\section*{Soret reduction of growth beneath a cold ceiling}

A hot wall grows silicon from SiCl$_4$ carried in H$_2$. Between the wall and the cold ceiling lies a stagnant gas film. The temperature gradient in this film pushes the heavy precursor away from the wall, and the aim is to find the factor $S$ by which this push multiplies the growth rate.

\subsection*{1. Premises and conventions}

The coordinate $y$ runs from the cold edge of the film, $y=0$, to the hot wall, $y=L$. Fluxes are positive toward the hot wall. The model rests on these premises.

\begin{enumerate}
\item The state is steady, the pressure is uniform, and temperature and composition in the film depend on $y$ alone. There is no bulk motion along $y$ apart from the net molar flux that the surface reaction causes.
\item Moving gas directly under the ceiling holds the cold edge at temperature $T_c$ and precursor mole fraction $x_c$. This gas supplies the precursor, so the ceiling itself can be impermeable.
\item The wall at $T_h>T_c$ absorbs the precursor completely: $x(L)=0$. The surface reaction is $\mathrm{SiCl_4+2H_2\to Si+4HCl}$, and no reaction occurs in the gas.
\item The precursor is dilute. Its flux is kept to first order in $x_c$.
\item The gas neither absorbs nor emits radiation.
\item The thermal diffusion factor $b$ is constant. The sign convention is that $b>0$ drives the precursor toward lower temperature.
\item With $c$ the total molar concentration, $D$ the diffusivity of the precursor in H$_2$ and $k$ the thermal conductivity of the gas, $cD=\gamma k$ with the same constant $\gamma$ throughout the film.
\end{enumerate}

\subsection*{2. The precursor flux}

\textbf{Predict.} The surface reaction changes the number of gas molecules. Does the resulting net flow alter the precursor flux at first order in $x_c$?

\medskip
Let $N$ be the molar flux of SiCl$_4$. Stoichiometry makes the H$_2$ flux $2N$ and the HCl flux $-4N$. Their sum is
\begin{equation}
N_{\mathrm{tot}}=N+2N-4N=-N .
\end{equation}
The precursor flux consists of its share $xN_{\mathrm{tot}}$ of the net flow and a diffusive part $J$:
\begin{equation}
N=xN_{\mathrm{tot}}+J
\quad\Longrightarrow\quad
N(1+x)=J .
\end{equation}
Since $N$ is itself of first order in $x_c$, the product $xN$ is of second order. At the order kept, $N=J$, so the answer is no.

The diffusive flux contains ordinary diffusion and thermal diffusion. For a dilute precursor it is
\begin{equation}
J=-cD\left(\frac{dx}{dy}+\frac{b\,x}{T}\frac{dT}{dy}\right).
\label{eq:flux}
\end{equation}
Here $dT/dy>0$. With $b>0$ the second term is therefore negative and points toward the cold edge, as the convention requires.

In the steady state, with no reaction in the gas, as much precursor leaves each slice of the film as enters it. Hence $J$ is independent of $y$.

\subsection*{3. Temperature as the coordinate}

Equation (\ref{eq:flux}) contains $cD$ and $T$, both of which vary with $y$.

\textbf{Predict.} Which second conserved flux could remove the unknown function $T(y)$?

\medskip
It is the heat flux. The enthalpy carried by the species fluxes, and the heat flux driven by composition gradients, are at least of first order in $x_c$. They change $T(y)$ at that order, and so change $J$ at second order. For the present purpose heat moves by conduction alone, and energy conservation gives
\begin{equation}
k\frac{dT}{dy}=q ,
\label{eq:heat}
\end{equation}
where $q>0$ is the constant magnitude of the heat flux, which runs from hot to cold. Because $q$ and $k$ are positive, $T$ rises steadily with $y$ and can replace $y$ as the coordinate.

The chain rule gives $dx/dy=(dx/dT)(dT/dy)$. Together with $cD=\gamma k$, equation (\ref{eq:flux}) becomes
\begin{equation}
J=-\gamma k\frac{dT}{dy}\left(\frac{dx}{dT}+\frac{b\,x}{T}\right)
=-\gamma q\left(\frac{dx}{dT}+\frac{b\,x}{T}\right).
\label{eq:flux-T}
\end{equation}
The prefactor $\gamma q$ is constant. The temperature dependence of $k$ has left the differential equation.

\subsection*{4. Integrating the equation}

\textbf{Predict.} By what power of $T$ should equation (\ref{eq:flux-T}) be multiplied so that its bracket becomes a single derivative?

\medskip
The power is $T^b$, because the product rule gives
\begin{equation}
\frac{d}{dT}\left(xT^b\right)=T^b\left(\frac{dx}{dT}+\frac{b\,x}{T}\right).
\end{equation}
Equation (\ref{eq:flux-T}) then reads
\begin{equation}
\frac{d}{dT}\left(xT^b\right)=-\frac{J}{\gamma q}\,T^b .
\label{eq:exact}
\end{equation}
Integrate from $T_c$, where $x=x_c$, to $T_h$, where $x=0$:
\begin{equation}
0-x_cT_c^b=-\frac{J}{\gamma q}\int_{T_c}^{T_h}T^b\,dT
=-\frac{J}{\gamma q}\,\frac{T_h^{1+b}-T_c^{1+b}}{1+b}.
\end{equation}
Solving for the flux gives
\begin{equation}
J=\gamma q\,x_c\,\frac{(1+b)\,T_c^b}{T_h^{1+b}-T_c^{1+b}} .
\label{eq:J}
\end{equation}

\subsection*{5. The reduction factor}

The reference case has the same film, temperatures, transport coefficients and $x_c$, but no thermal diffusion. Setting $b=0$ in equation (\ref{eq:J}) gives
\begin{equation}
J_0=\frac{\gamma q\,x_c}{T_h-T_c}.
\label{eq:J0}
\end{equation}

\textbf{Predict.} Which of the quantities $\gamma$, $q$, $x_c$, $L$, $T_c$ and $T_h$ can survive in the ratio $J/J_0$?

\medskip
The common factor $\gamma q x_c$ cancels, and $L$ enters through $q$ alone. Divide the numerator and denominator of the remaining ratio by $T_c^{1+b}$ and define $r=T_h/T_c$:
\begin{equation}
S=\frac{J}{J_0}
=\frac{(1+b)\,T_c^b\,(T_h-T_c)}{T_h^{1+b}-T_c^{1+b}}
=\frac{(1+b)(r-1)}{r^{1+b}-1}.
\label{eq:S}
\end{equation}
Each absorbed SiCl$_4$ molecule leaves one silicon atom. The growth rate is therefore proportional to $J$, and $S$ multiplies it as well.

To obtain the flux itself, integrate equation (\ref{eq:heat}) across the film, which gives $qL=\int_{T_c}^{T_h}k\,dT$. Multiplication by $\gamma$ yields
\begin{equation}
\gamma q=\frac{T_h-T_c}{L}\,\langle cD\rangle,
\qquad
\langle cD\rangle=\frac{1}{T_h-T_c}\int_{T_c}^{T_h}cD\,dT .
\end{equation}
With equations (\ref{eq:J0}) and (\ref{eq:S}),
\begin{equation}
J=S\,\frac{\langle cD\rangle\,x_c}{L}.
\label{eq:absolute}
\end{equation}

\subsection*{6. What the factor says}

\textbf{Predict.} Does a hotter wall, at fixed $T_c$ and $b>0$, bring $S$ closer to 1 or further from it?

\medskip
Write $t=T/T_c$. The reciprocal of equation (\ref{eq:S}) is an average over temperature:
\begin{equation}
\frac{1}{S}=\frac{1}{r-1}\int_1^r t^b\,dt .
\label{eq:mean}
\end{equation}
For $b>0$ the integrand exceeds 1 when $t>1$, so $S<1$. The integrand rises with $t$, so extending the interval to a larger $r$ raises its average and lowers $S$. A hotter wall thus moves $S$ further from 1, while a warmer ceiling at fixed $T_h$ moves it closer. A larger $b$ also lowers $S$, because $t^b$ rises with $b$ at each $t>1$.

For small $b$, insert $t^b=1+b\ln t+O(b^2)$ into equation (\ref{eq:mean}) and use $\int_1^r\ln t\,dt=r\ln r-r+1$. Taking the reciprocal gives
\begin{equation}
S=1-b\left(\frac{r\ln r}{r-1}-1\right)+O(b^2).
\label{eq:small}
\end{equation}
The bracket is the average of $\ln t$ between 1 and $r$, which is positive.

The composition follows by integrating equation (\ref{eq:exact}) from $T_c$ to an intermediate temperature and inserting equation (\ref{eq:J}):
\begin{equation}
\frac{x}{x_c}=t^{-b}\,\frac{r^{1+b}-t^{1+b}}{r^{1+b}-1}.
\label{eq:profile}
\end{equation}
It equals 1 at $t=1$ and 0 at $t=r$, as the boundary conditions demand.

\textbf{Predict.} How large is the thermal diffusion flux at the wall itself?

\medskip
It is zero, because it is proportional to $x$ and $x(L)=0$. The whole flux at the wall is ordinary diffusion. Thermal diffusion lowers growth by reducing the slope of $x$ there.

At the cold edge the two parts oppose each other. There the thermal part of equation (\ref{eq:flux-T}) is $-\gamma q b x_c/T_c$. The ordinary part $J_{\mathrm{ord}}$ must supply $J$ and also cancel this return flux. Dividing by equation (\ref{eq:J}) gives
\begin{equation}
\frac{J_{\mathrm{ord}}(0)}{J}=1+\frac{b\left(r^{1+b}-1\right)}{1+b}.
\label{eq:edge}
\end{equation}

\subsection*{7. A check made in position}

The change of coordinate can be tested by returning to $\eta=y/L$ with a definite conductivity, $k=k_c t^n$, where $k_c$ is its value at $T_c$ and $n>0$.

\textbf{Predict.} Will the exponent $n$ appear in $S$?

\medskip
Equation (\ref{eq:heat}) makes $t^n\,dt/d\eta$ a constant $A$. Integration with $t(0)=1$ and $t(1)=r$ gives
\begin{equation}
t(\eta)=\left[1+\left(r^{1+n}-1\right)\eta\right]^{1/(1+n)},
\qquad A=\frac{r^{1+n}-1}{1+n}.
\label{eq:temp}
\end{equation}
Let $G_c$ be the value of $cD$ at $T_c$, so that $cD=G_ct^n$. Multiplying equation (\ref{eq:flux}) by $t^b$ and rearranging gives
\begin{equation}
\frac{d}{d\eta}\left(xt^b\right)=-\frac{JL}{G_c}\,t^{b-n}
\quad\Longrightarrow\quad
x_c=\frac{JL}{G_c}\int_0^1t^{b-n}\,d\eta .
\end{equation}
Comparing this flux with its value at $b=0$ yields
\begin{equation}
S=\frac{\int_0^1t^{-n}\,d\eta}{\int_0^1t^{b-n}\,d\eta}.
\label{eq:position}
\end{equation}
Since $d\eta=t^n\,dt/A$, the numerator is $(r-1)/A$ and the denominator is $A^{-1}\int_1^rt^b\,dt$. Both $A$ and $n$ cancel, and equation (\ref{eq:mean}) returns.

\subsection*{8. Illustration: SiCl$_4$ in H$_2$}

Take a wall at $T_h=$ 1450 K and a ceiling at $T_c=$ 400 K, so that $r=$ 3.62. The model uses an assumed thermal diffusion factor $b=$ 0.8.

\textbf{Predict.} Before reading on, decide whether the wall keeps more or less than three quarters of the growth rate it would have without thermal diffusion.

\medskip
Equation (\ref{eq:S}) gives
\begin{equation}
S=\frac{(1+b)(r-1)}{r^{1+b}-1}=0.516.
\end{equation}
The wall keeps less than three quarters: thermal diffusion removes 48.4 percent of the growth rate. The first-order formula (\ref{eq:small}), cut off after the term in $b$, would give 0.377 and so overstate the loss. Numerical integration of equation (\ref{eq:position}), with an assumed conductivity exponent $n=$ 0.7, gives 0.516, in agreement with the closed form.

The reduction factor $S$ of equation (\ref{eq:S}) is plotted against the temperature ratio $r=T_h/T_c$, with $b$ held at 0.4, 0.8 and 1.2 on the respective curves. Each curve falls as $r$ grows, and a larger $b$ gives a lower curve. The vertical line marks the ratio of the illustration, $r=$ 3.62.

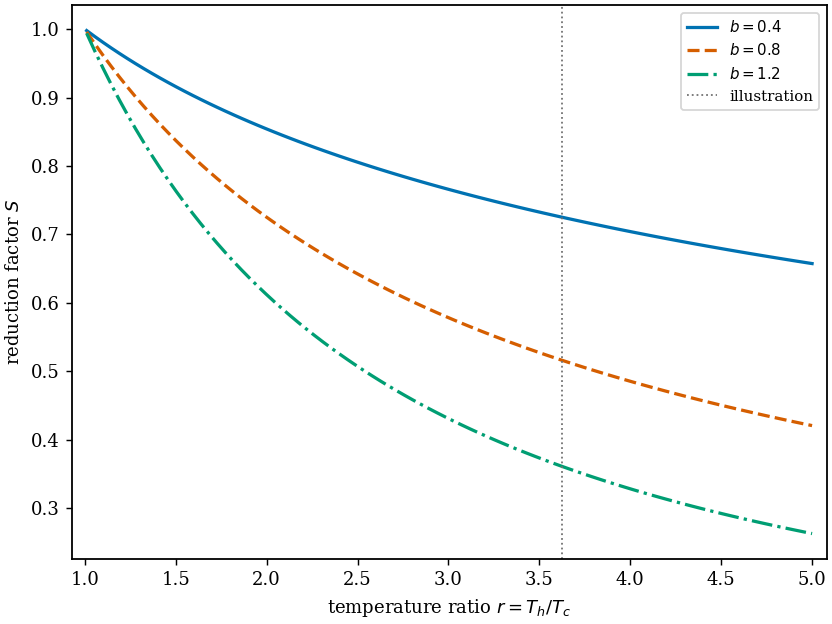

For the flux, assume further a film thickness $L=$ 20 mm, a cold-edge mole fraction $x_c=$ 0.01 and a temperature-averaged coefficient $\langle cD\rangle=$ 0.003 mol/(m s). Multiplying the molar flux by the Avogadro constant converts it to silicon atoms deposited per unit area and time:

\begin{center}
\begin{tabular}{lc}
\hline
Case & Silicon atoms per nm$^2$ and second \\
\hline
Without thermal diffusion & 903 \\
With thermal diffusion & 466 \\
\hline
\end{tabular}
\end{center}

Equation (\ref{eq:edge}) shows the opposition inside the film: at the cold edge, ordinary diffusion toward the wall is 5.07 times the net flux, and thermal diffusion returns the excess. At the temperature midway between ceiling and wall, 925 K, equation (\ref{eq:profile}) gives $x/x_c=$ 0.315, whereas without thermal diffusion the ratio there would be 1/2. These values belong to the model with its assumed parameters. Within it, the factor $S$ depends on $b$ and $T_h/T_c$ alone.